# Comments on the mean-field law for a rough pad whose asperities share a yielding base

**The statement under comment.** A rigid, flat coupon is pressed on a rough polishing pad. Let $d$ be the separation, $p$ the nominal pressure, $s$ the decay length of the summit heights and $\beta$ the displacement of the asperity base per unit of nominal pressure. Then

$$p=p_0\,e^{-(d+\beta p)/s}\quad\Longrightarrow\quad p=\frac{s}{\beta}\,W\!\left(\frac{\beta p_0}{s}\,e^{-d/s}\right),\tag{1}$$

where $W(y)$ is the Lambert function, defined for $y\ge 0$ as the non-negative solution of $We^{W}=y$. The real contact area stays proportional to the load, with the same constant as for $\beta=0$. The load at a given separation falls. The comments below supply the premises, the constants $p_0$ and $\beta$, and the steps between the two forms.

## On the premises

**Where the separation starts.** The plane from which summit heights are counted is called the base. The separation $d$ runs from the *undeformed* base to the coupon face. Pressure is positive in compression, and base displacement is positive into the pad, away from the coupon. A base that retreats by $\beta p$ therefore leaves the actual gap

$$D=d+\beta p .\tag{2}$$

The plus sign follows from these two conventions. If $d$ were measured from the displaced base, the retreat would already be contained in it, and adding $\beta p$ would count it twice.

**What is assumed of the pad.** The premises are these:

1. There are $\eta$ summits per unit nominal area. Each is a paraboloid with radius of curvature $R$ at its tip.
2. Summit heights $z\ge 0$ have the probability density $\phi(z)=s^{-1}e^{-z/s}$, and sums over summits are replaced by their expected values.
3. Each contact obeys Hertz's law for frictionless, linearly elastic contact with a contact radius small compared with $R$.
4. The pad below the summits is a homogeneous elastic half-space of the same material. Its plane-strain modulus is $E^*=E/(1-\nu^2)$, with Young's modulus $E$ and Poisson's ratio $\nu$.
5. The coupon is a disc of width (diameter) $w$.
6. Mean-field premise: the contact forces are smeared into a uniform pressure $p$ over the disc, and every summit is carried down by the area average of the resulting surface displacement.

## On the exponential contact law

**Why the prefactor is a constant.** A summit of height $z$ touches the coupon if $z>D$, and it is then compressed by $\delta=z-D$. Hertz's law gives it the load $\tfrac43E^*R^{1/2}\delta^{3/2}$ and the contact area $\pi R\delta$. The nominal pressure is the expected load per unit nominal area:

$$p=\eta\int_D^\infty \tfrac43E^*R^{1/2}(z-D)^{3/2}\,\frac{e^{-z/s}}{s}\,dz .$$

Put $z=D+st$. The factor $e^{-D/s}$ leaves the integral, and what remains does not depend on $D$:

$$p=\tfrac43\,\eta E^*R^{1/2}s^{3/2}\,e^{-D/s}\int_0^\infty t^{3/2}e^{-t}\,dt .$$

The last integral is $\Gamma(5/2)=\tfrac34\sqrt\pi$. Hence

$$p=p_0e^{-D/s},\qquad p_0=\sqrt{\pi}\,\eta E^*R^{1/2}s^{3/2}.\tag{3}$$

The constant $p_0$ is the pressure at $D=0$, where the coupon face reaches the displaced base.

**The same step for the area.** Let $A$ be the real contact area divided by the nominal area. The same substitution, with $\int_0^\infty te^{-t}dt=1$, gives

$$A=\eta\int_D^\infty \pi R(z-D)\,\frac{e^{-z/s}}{s}\,dz=A_0e^{-D/s},\qquad A_0=\pi\eta Rs.\tag{4}$$

Load and area carry the same exponential of the same gap $D$. The area-load law below rests on this fact.

## On the coefficient $\beta$ and the coupon width

**Why a width must enter.** The coefficient $\beta$ is a length divided by a pressure. The half-space has no length of its own, so the length must come from the loaded region. Here that length is $w$, and the factor in front of it follows from the point-force solution.

**Displacement at one point.** By Boussinesq's solution, a normal force $F$ on the half-space displaces the surface at distance $\varrho$ by $F/(\pi E^*\varrho)$. Let the disc have radius $a=w/2$, and take a point at distance $r\le a$ from its centre. Use polar coordinates $(\varrho,\theta)$ about that point, with $\theta$ measured from the outward radial direction. The area element $\varrho\,d\varrho\,d\theta$ cancels the $1/\varrho$, so the integral over $\varrho$ gives the distance $\ell(\theta)$ to the rim. From $(r+\ell\cos\theta)^2+\ell^2\sin^2\theta=a^2$,

$$\ell(\theta)=-r\cos\theta+\sqrt{a^2-r^2\sin^2\theta}.$$

The cosine integrates to zero over a full turn, and the root contributes equally from each quadrant:

$$u(r)=\frac{4p}{\pi E^*}\int_0^{\pi/2}\sqrt{a^2-r^2\sin^2\theta}\;d\theta .\tag{5}$$

**The area average.** The average over the disc is $\bar u=(2/a^2)\int_0^a u(r)\,r\,dr$. Do the radial integral first:

$$\frac{2}{a^2}\int_0^a r\sqrt{a^2-r^2\sin^2\theta}\,dr=\frac{2a}{3}\,\frac{1-\cos^3\theta}{\sin^2\theta}.$$

Cancelling the common factor $1-\cos\theta$ turns the fraction into

$$\frac{1+\cos\theta+\cos^2\theta}{1+\cos\theta}=\cos\theta+\frac{1}{1+\cos\theta}.$$

Over $0\le\theta\le\pi/2$ the first term integrates to 1. The second integrates to $\tan(\pi/4)=1$. Therefore

$$\bar u=\frac{4p}{\pi E^*}\cdot\frac{2a}{3}\cdot 2=\frac{16\,a\,p}{3\pi E^*},\qquad \beta=\frac{\bar u}{p}=\frac{8w}{3\pi E^*}.\tag{6}$$

At a given pressure, the base displacement is proportional to the coupon width. This is the sense in which a small coupon limits it.

**What the average conceals.** Equation (5) gives $u(0)=2pa/E^*$ at the centre and $u(a)=4pa/(\pi E^*)$ at the rim. Divided by $\bar u$, these are $3\pi/8$ and $3/4$. The integrand in (5) does not increase with $r$, so the profile replaced by its mean lies between these two values.

## On the solution by the Lambert function

**Why there is one solution.** Insert (2) into (3). The unknown $p$ now stands on both sides, because the pressure sets the gap that sets the pressure. Define

$$G(p)=p-p_0e^{-(d+\beta p)/s},\qquad p_{\rm f}=p_0e^{-d/s},\qquad y=\frac{\beta p_{\rm f}}{s}.$$

Here $p_{\rm f}$ is the pressure at the same $d$ with a fixed base, and $\beta>0$. The derivative $G'(p)=1+(\beta p_0/s)e^{-(d+\beta p)/s}$ is positive, so $G$ has at most one zero. Since $G(0)=-p_{\rm f}<0$ and $G(p_{\rm f})=p_{\rm f}(1-e^{-y})>0$, there is one zero, and it lies between $0$ and $p_{\rm f}$.

**The rearrangement in full.** Measure the retreat in units of the decay length, $x=\beta p/s$. Multiply the self-consistent law by $\beta/s$:

$$x=\frac{\beta p_0}{s}\,e^{-d/s}\,e^{-x}=y\,e^{-x}.$$

Multiply by $e^{x}$ to obtain $xe^x=y$. This is the defining equation of the Lambert function, so $x=W(y)$ and $p=(s/\beta)W(y)$, which is (1). For $y>0$ the product $xe^x$ can equal $y$ at positive $x$ alone, where it increases from zero without bound. No choice of branch remains.

**The division by $\beta$ is harmless.** The defining equation gives $W(y)=ye^{-W(y)}$. Substituting this in (1) yields the equivalent form

$$p=p_{\rm f}\,e^{-W(y)} .\tag{7}$$

As $\beta\to0$, $y\to0$ and $W(y)\to0$, so $p\to p_{\rm f}$.

**One substitution is not the solution.** Suppose the retreat is estimated from the fixed-base pressure, as $\beta p_{\rm f}$, and inserted once. The result is $p_{\rm f}e^{-y}$. For $y>0$ we have $W(y)<y$, so

$$p_{\rm f}e^{-y}<p<p_{\rm f}.$$

The single substitution overstates the retreat because it uses the fixed-base pressure $p_{\rm f}$, which is larger than the actual pressure $p$.

**The strength of the interaction.** From (3) and (6),

$$\frac{\beta p_0}{s}=\frac{8}{3\sqrt\pi}\,\eta\,w\sqrt{Rs}.\tag{8}$$

The modulus cancels, because a softer pad yields more per unit pressure but carries proportionally less pressure at a given gap. At fixed $d/s$, the ratio $p/p_{\rm f}$ thus depends on the summit geometry and the coupon width.

**How far down the formula reaches.** The height density starts at $z=0$, so (3) and (4) require $D\ge0$, that is, $p\le p_0$. Solving the self-consistent law for the separation gives

$$d=s\ln\frac{p_0}{p}-\beta p .\tag{9}$$

The right side decreases with $p$ and equals $-\beta p_0$ at $p=p_0$. The condition is therefore $d\ge-\beta p_0$. A negative $d$ is admissible down to this bound: the coupon face then lies below the original base, while the actual base has retreated at least as far.

## On what interaction changes and what it leaves alone

**Area against load.** Divide (4) by (3). The exponential cancels whatever the value of $D$, and with it every trace of $\beta$:

$$\frac{A}{p}=\frac{A_0}{p_0}=\frac{1}{E^*}\sqrt{\frac{\pi R}{s}} .\tag{10}$$

Interaction moves the system along the line $A\propto p$ without changing its slope. If a coupon is polished at a prescribed load, its real contact area is the same with and without interaction. What changes is the separation, which by (9) is smaller by $\beta p$.

**Load against separation.** Take the logarithm of the self-consistent law and differentiate with respect to $d$:

$$\frac1p\frac{dp}{dd}=-\frac1s\left(1+\beta\frac{dp}{dd}\right)\quad\Longrightarrow\quad -\frac{dp}{dd}=\frac{p}{s+\beta p}.$$

The reciprocal of this contact stiffness is

$$\left(-\frac{dp}{dd}\right)^{-1}=\frac{s}{p}+\beta .\tag{11}$$

The compliance of the summits, $s/p$, and that of the base, $\beta$, add as for springs in series. Interaction therefore softens the contact at a given load. It also softens it at a given separation, since $p<p_{\rm f}$ implies $p/(s+\beta p)<p_{\rm f}/s$.

**Load against coupon width.** The width enters $\beta$ but not $p_0$. Differentiating the logarithm of the self-consistent law with respect to $\beta$ at fixed $d$ gives

$$\frac{\partial p}{\partial\beta}=-\frac{p^2}{s+\beta p}<0 .\tag{12}$$

At the same separation, a wider coupon carries less nominal pressure. Its base displacement $\beta p=sW(y)$ nevertheless grows, because $W$ increases with $y$ and $y$ is proportional to $w$. The growth is less than proportional to $w$, because $p$ falls.

## On a small test coupon in numbers

**The model.** A circular coupon of width 4 mm is held at $d=$ 8 µm above the undeformed base. The pad is a model with assumed values throughout: summit density $\eta=$ 200 mm⁻², tip radius $R=$ 50 µm, decay length $s=$ 2 µm and plane-strain modulus $E^*=$ 300 MPa. The results belong to this model.

**The solution.** Equation (3) gives $p_0=$ 2.13 MPa, and the fixed-base pressure is $p_{\rm f}=$ 39.0 kPa. With $\beta$ from (6), the argument of the Lambert function is $y=$ 0.220, and $W(y)=$ 0.183. Hence $p=$ 32.4 kPa, which is 16.8 percent below the fixed-base value. A single substitution would give 31.2 kPa.

**The role of the width.** The second column repeats the calculation for a coupon of width 8 mm at the same $d$ on the same pad.

| Quantity | Width 4 mm | Width 8 mm |
|---|---:|---:|
| $\beta$ (nm/kPa) | 11.3 | 22.6 |
| Nominal pressure $p$ (kPa) | 32.4 | 28.3 |
| Base displacement $\beta p$ (µm) | 0.367 | 0.640 |
| Actual gap $D$ (µm) | 8.37 | 8.64 |
| Real area fraction $A$ | 9.58 × 10⁻⁴ | 8.36 × 10⁻⁴ |
| Mean pressure on the real contacts $p/A$ (MPa) | 33.9 | 33.9 |

The narrower coupon has the smaller base displacement and carries the larger pressure. The last row is the same for both widths, as (10) requires: the base displacement has changed the load and the real area by the same factor.

How much does the yielding base lower the pressure as the coupon approaches the pad? The plot shows $p$ against $d$ for a fixed base and for coupons of width 4 mm and 8 mm, with the pad parameters held at the values above. On the logarithmic pressure scale the fixed base gives a straight line; the other two curves nearly join it at large separation and fall progressively below it as $d$ decreases, the wider coupon further than the narrower one.

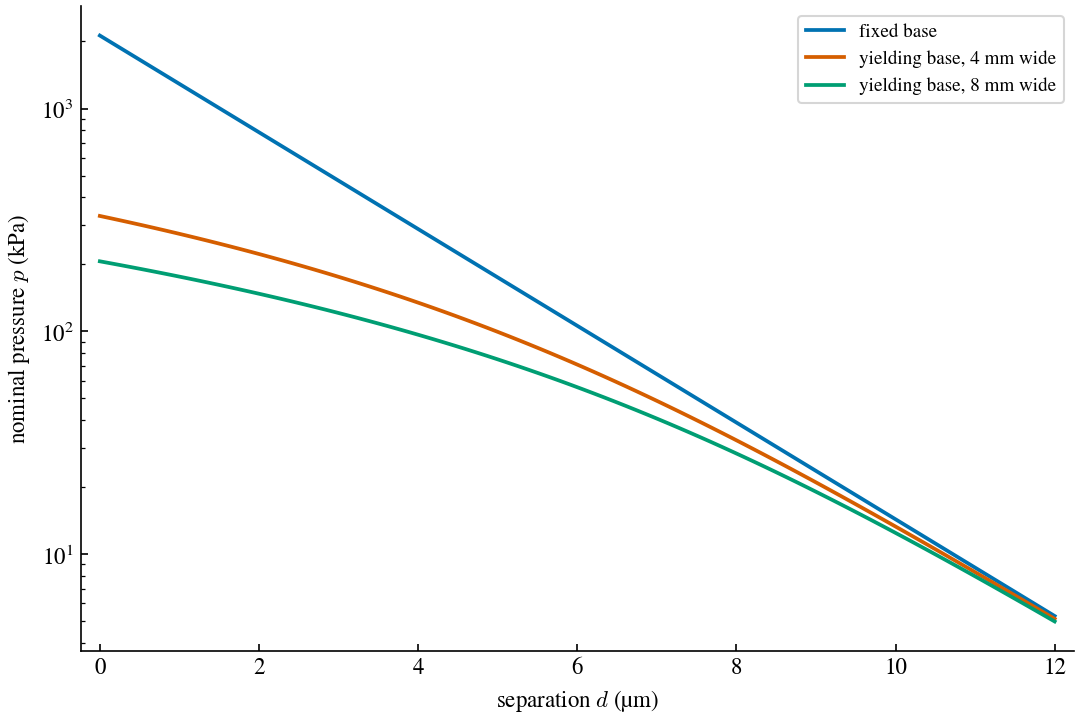

